# Two compound layers growing together: limits and scaling

## Model and conventions

A metal M lies on silicon, and the layers M₂Si (1) and MSi (2) grow between them in the order M / 1 / 2 / Si. The composition $c$ is the atomic fraction of silicon, with $c=0$ in M, $c_1$ in layer 1, $c_2$ in layer 2 and $c=1$ in silicon, so $0<c_1<c_2<1$. The premises are:

- Growth is planar and isothermal, and both end members are pure and not yet used up.
- Every atom occupies the same volume in every phase.
- The interfaces are in local equilibrium, and both compounds can form.
- Each compound has a vanishing composition range at a fixed integrated coefficient $D_i=\int\tilde D\,dc$, taken across that range. The flux within a layer is then uniform.

The thicknesses are $x_1$ and $x_2$, with ratio $r=x_2/x_1$. Further abbreviations are

$$\rho=\frac{D_2}{D_1},\quad a=\frac{c_2}{c_1},\quad b=\frac{1-c_1}{1-c_2},\quad P=ab,\quad \Delta=c_2-c_1,\quad S=\sqrt{(1-\rho)^2+4P\rho}.$$

Since $a>1$ and $b>1$, also $P>1$. A useful identity is $P-1=\Delta/[c_1(1-c_2)]$.

## Results

**Rate equations.**

$$\frac{dx_1}{dt}=\frac1\Delta\left(\frac{aD_1}{x_1}-\frac{D_2}{x_2}\right),\qquad \frac{dx_2}{dt}=\frac1\Delta\left(\frac{bD_2}{x_2}-\frac{D_1}{x_1}\right).$$

**Parabolic growth.** From zero thickness, $x_i^2=K_it$. The ratio is the positive root $r_*$ of $ar^2+(1-\rho)r-b\rho=0$:

$$r_*=\frac{\rho-1+S}{2a},\quad K_1=\frac{D_1}{b\Delta}(2P-1+\rho-S),\quad K_2=\frac{D_1}{a\Delta}(2P\rho+1-\rho-S).$$

**First integral.** For any starting thicknesses,

$$Q\equiv c_1(1-c_1)x_1^2+2c_1(1-c_2)x_1x_2+c_2(1-c_2)x_2^2=2(D_1+D_2)(t+t_0),$$

where $t_0$ is fixed by the initial value of $Q$.

**Persistence.** A layer may shrink for a while, but a layer of positive thickness never vanishes under these premises.

## Dimensional analysis

Let a layer 1 of thickness $h$ be present at the start, with $x_2=0$. The quantities $x_i,t,D_1,D_2,h$ contain length and time, so

$$x_i=\sqrt{D_1t}\;\Phi_i\left(\rho,c_1,c_2,\frac{h^2}{D_1t}\right).$$

For $h=0$ the last group drops out and $x_i\propto\sqrt t$ remains. The ratio $r_*$ depends on $\rho$, $a$ and $b$, while its regimes are separated by $\rho$ and $P$ alone.

## Regimes with leading corrections

**Ratio of thicknesses**

| Regime | $r_*$ |
|---|---|
| $\rho\to0$ | $b\rho\,[1-(P-1)\rho]$ |
| $\rho\to\infty$ | $(\rho/a)\,[1+(P-1)/\rho]$ |
| $P\to\infty$ ($c_1\to0$ or $c_2\to1$) | $\sqrt{b\rho/a}\,[1-(1-\rho)/(2\sqrt{P\rho})]$ |
| $P\to1$ ($c_2\to c_1$) | $(\rho/a)\,[1+(P-1)/(1+\rho)]$ |

**Growth constants**

| Regime | $K_1$ | $K_2$ |
|---|---|---|
| $\rho\to0$ | $\dfrac{2D_1}{c_1(1-c_1)}[1-\rho]$ | $\dfrac{2bD_2^2}{c_1(1-c_2)D_1}[1-(2P-1)\rho]$ |
| $\rho\to\infty$ | $\dfrac{2aD_1^2}{c_1(1-c_2)D_2}\left[1-\dfrac{2P-1}{\rho}\right]$ | $\dfrac{2D_2}{c_2(1-c_2)}\left[1-\dfrac1\rho\right]$ |
| $P\to\infty$ | $\dfrac{2aD_1}{\Delta}\left[1-\sqrt{\rho/P}\right]$ | $\dfrac{2bD_2}{\Delta}\left[1-\dfrac{1}{\sqrt{P\rho}}\right]$ |
| $P\to1$ | $\dfrac{2D_1^2}{c_1(1-c_1)(D_1+D_2)}\left[1+\dfrac{(P-1)\rho^2}{(1+\rho)^2}\right]$ | $\dfrac{2D_2^2}{c_2(1-c_2)(D_1+D_2)}\left[1+\dfrac{P-1}{(1+\rho)^2}\right]$ |

The limits in $P$ are taken at fixed $\rho$, and those in $\rho$ at fixed compositions.

For $\rho\to0$ the thick layer obeys the law of a single layer, while the thin one follows $x_2\propto D_2\sqrt{t/D_1}$. Faster transport in layer 1 therefore thins layer 2. If $D_i\propto e^{-E_i/k_BT}$, the leading $K_2$ has the activation energy $2E_2-E_1$.

For $c_1,c_2\to c$ the total thickness obeys $(x_1+x_2)^2=2(D_1+D_2)t/[c(1-c)]$, so the two integrated coefficients add.

## Crossovers

**In the diffusivity ratio.** The leading forms $b\rho$ and $\sqrt{b\rho/a}$ meet at $\rho=1/P$; the forms $\sqrt{b\rho/a}$ and $\rho/a$ meet at $\rho=P$. The middle regime thus spans a factor $P^2$ in $\rho$. For $P\to\infty$ at fixed $P\rho$, the first crossover follows

$$r_*=\frac{2b\rho}{1+\sqrt{1+4P\rho}},$$

which at $\rho=1/P$ is 0.618 times $b\rho$.

**Equal thickness.** $r_*=1$ at $\rho=(1+a)/(1+b)$.

**In time, with a starting layer.** For $x_1(0)=h$ and $x_2(0)=0$,

$$t_0=\frac{c_1(1-c_1)h^2}{2(D_1+D_2)}.$$

For $t\ll t_0$ at fixed $\rho$ and compositions, with $A=\sqrt{2bD_2/\Delta}$,

$$x_2=A\sqrt t-\frac{2D_1t}{3\Delta h}+\dots,\qquad x_1=h-\frac{A\sqrt t}{b}+\dots$$

For $t\gg t_0$, $\sqrt Q=\sqrt{2(D_1+D_2)t}\,[1+t_0/(2t)+\dots]$. A small deviation of $r$ from $r_*$ decays as $(t+t_0)^{-p}$ with $p=S/(S-1-\rho)>1$.

**Depth of the initial shrinkage.** Layer 1 passes through a minimum given by

$$\ln\frac{x_{1,\min}}{h}=-\int_0^1\frac{\rho(1-s)\,ds}{P-(1-\rho)s-\rho s^2}.$$

Its limits are $x_{1,\min}/h=1-\rho\left[1-(P-1)\ln\frac{P}{P-1}\right]+\dots$ for $\rho\to0$ and $x_{1,\min}/h\to P/\rho$ multiplied by a factor tending to 1 for $\rho\to\infty$.

**Exhaustion of the metal.** Growth from zero thickness consumes a metal film of thickness $H$ at

$$t_M=\frac{H^2}{\left[(1-c_1)\sqrt{K_1}+(1-c_2)\sqrt{K_2}\right]^2}.$$

## Numbers for a model silicide stack

The stoichiometry gives $c_1=1/3$ and $c_2=1/2$, hence $a=3/2$, $b=4/3$, $P=2$ and $\Delta=1/6$. The crossovers lie at $\rho=1/2$ and $\rho=2$, and equal thickness at $\rho=$ 1.07.

The plot below shows $r_*/\rho$ against $\rho$ for these compositions, with the two crossovers marked. The curve falls from the level $b$ at small $\rho$ to $1/a$ at large $\rho$. More than half of this fall lies outside the interval between the crossovers, so the change of regime is gradual.

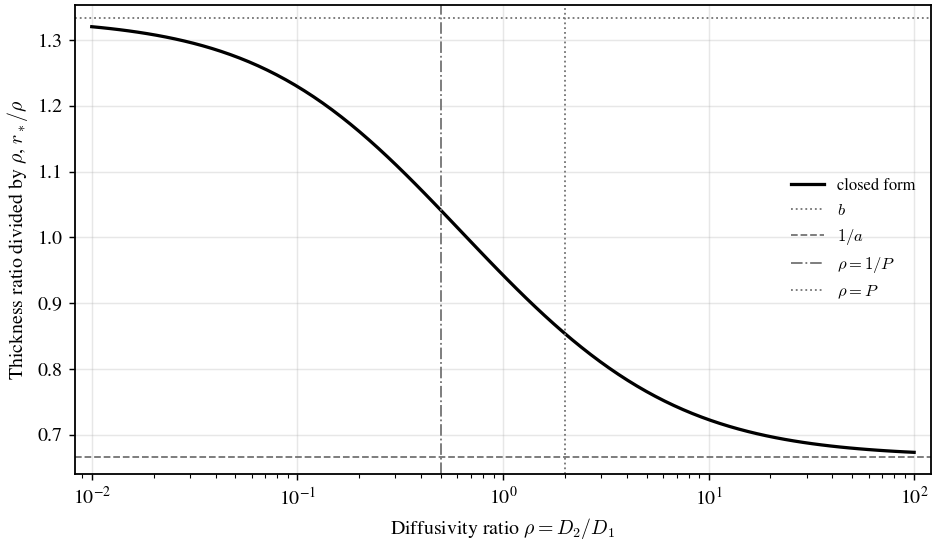

| $\rho$ | $r_*$ | $b\rho$ | $\sqrt{b\rho/a}$ | $\rho/a$ |
|---|---|---|---|---|
| 0.01 | 0.0132 | 0.0133 | 0.0943 | 0.00667 |
| 1 | 0.943 | 1.33 | 0.943 | 0.667 |
| 4 | 3.13 | 5.33 | 1.89 | 2.67 |
| 100 | 67.3 | 133 | 9.43 | 66.7 |

Assumed integrated coefficients are $D_1=$ 2 × 10⁻¹⁴ cm²/s and $D_2=$ 5 × 10⁻¹⁵ cm²/s. Then $\rho=$ 0.250, below the first crossover, and $r_*=$ 0.284. After 60 s from zero thickness:

| Estimate | $x_1$ (nm) | $x_2$ (nm) |
|---|---|---|
| leading term, $\rho\to0$ | 32.9 | 11.0 |
| with correction to $K_i$ | 28.5 | 5.48 |
| closed form | 29.8 | 8.46 |

The corrected estimate is closer than the leading term for layer 1 but not for layer 2, whose correction carries the larger coefficient $2P-1=3$.

A metal film of 50 nm would be used up at $t_M=$ 258 s, which bounds this calculation.

If instead 10 nm of M₂Si is present at the start, $t_0=$ 4.44 s. That layer shrinks to 9.28 nm at 0.460 s and then grows. The decay exponent is $p=$ 4.56.

## Proofs

**Rate equations.** Let $j_i=D_i/x_i$ be the silicon flux toward the metal, divided by the atomic density. Silicon balances at the three interfaces give their velocities, counted positive toward silicon:

$$v_0=-\frac{j_1}{c_1},\qquad v_1=\frac{j_1-j_2}{\Delta},\qquad v_2=\frac{j_2}{1-c_2}.$$

The differences $v_1-v_0$ and $v_2-v_1$ are the stated rates. The metal recedes at $-v_0=(1-c_1)\dot x_1+(1-c_2)\dot x_2$, and integration gives $t_M$.

**First integral.** Solving the rate equations for the fluxes gives

$$c_1(1-c_1)\dot x_1+c_1(1-c_2)\dot x_2=\frac{D_1}{x_1},\qquad c_1(1-c_2)\dot x_1+c_2(1-c_2)\dot x_2=\frac{D_2}{x_2}.$$

Multiply the first by $x_1$, the second by $x_2$, and add. The left side is $\dot Q/2$ and the right side is $D_1+D_2$.

**Ratio and persistence.** Write $f(r)=ar^2+(1-\rho)r-b\rho$ and $Q=x_1^2q(r)$. The rate equations and the first integral give

$$\frac{dr}{dt}=-\frac{D_1f(r)}{\Delta\,r\,x_1^2},\qquad \frac{dr}{d\ln(t+t_0)}=-\frac{f(r)\,q(r)}{2\Delta(1+\rho)\,r}.$$

The roots of $f$ have a negative product, so one is positive. Below it $r$ rises, and above it $r$ falls. From positive thicknesses, $r$ stays between its initial value and $r_*$ and tends to $r_*$. As $Q$ increases, $x_1=\sqrt{Q/q(r)}$ and $x_2=rx_1$ keep positive lower bounds.

If both layers start from zero, then $t_0=0$. Any ratio other than $r_*$, followed backward, reaches $0$ or $\infty$ after a finite change of $\ln t$, when one layer still has positive thickness. This contradicts the start, so $r=r_*$ throughout.

**Growth constants.** With $r=r_*$ the rate equations give $K_1=2D_1(a-\rho/r_*)/\Delta$ and $K_2=2D_2(b-r_*/\rho)/\Delta$. Inserting $r_*$ gives the closed forms. Both are positive because $f(\rho/a)=-\rho(P-1)/a<0$ and $f(b\rho)=b\rho^2(P-1)>0$, hence $\rho/a<r_*<b\rho$.

**Regimes.** The tables follow from these expansions:

- $\rho\to0$: $S=1+(2P-1)\rho-2P(P-1)\rho^2+2P(P-1)(2P-1)\rho^3+\dots$
- $P\to\infty$: $S=2\sqrt{P\rho}+O(P^{-1/2})$.
- $P=1+\varepsilon$: $S=1+\rho+\dfrac{2\rho\varepsilon}{1+\rho}-\dfrac{2\rho^2\varepsilon^2}{(1+\rho)^3}+\dots$

The case $\rho\to\infty$ follows by exchanging the layers: $D_1\leftrightarrow D_2$, $c_1\leftrightarrow1-c_2$, $a\leftrightarrow b$, $\rho\to1/\rho$, $r\to1/r$. The crossover function follows from $r_*=2b\rho/(1-\rho+S)$.

**Starting layer.** Insert $x_2=A\sqrt t+Bt$ in the rate of layer 2. Order $t^{-1/2}$ gives $A^2=2bD_2/\Delta$, and order $t^0$ gives $B=-B/2-D_1/(\Delta h)$. The rate of layer 1 starts as $-D_2/(\Delta A\sqrt t)$, which integrates to $-A\sqrt t/b$.

Near $r_*$, $f'(r_*)=S$ and $x_1^2=K_1(t+t_0)$ to leading order. Hence $p=D_1S/(\Delta r_*K_1)=S/[2(ar_*-\rho)]=S/(S-1-\rho)$.

**Minimum.** Dividing the rates gives $d\ln x_1/dr=(\rho-ar)/f(r)$. Layer 1 shrinks until $r=\rho/a$, and $r=\rho s/a$ produces the integral. For $\rho\to0$ its integrand tends uniformly to $\rho(1-s)/(P-s)$ at leading order. For $\rho\to\infty$, subtract $\rho/(P+\rho s)$ from the integrand. The remainder is bounded in magnitude by 1 and tends to zero for $0<s<1$, so its integral vanishes by dominated convergence. The subtracted part integrates to $\ln(1+\rho/P)$, which gives the limit $P/\rho$.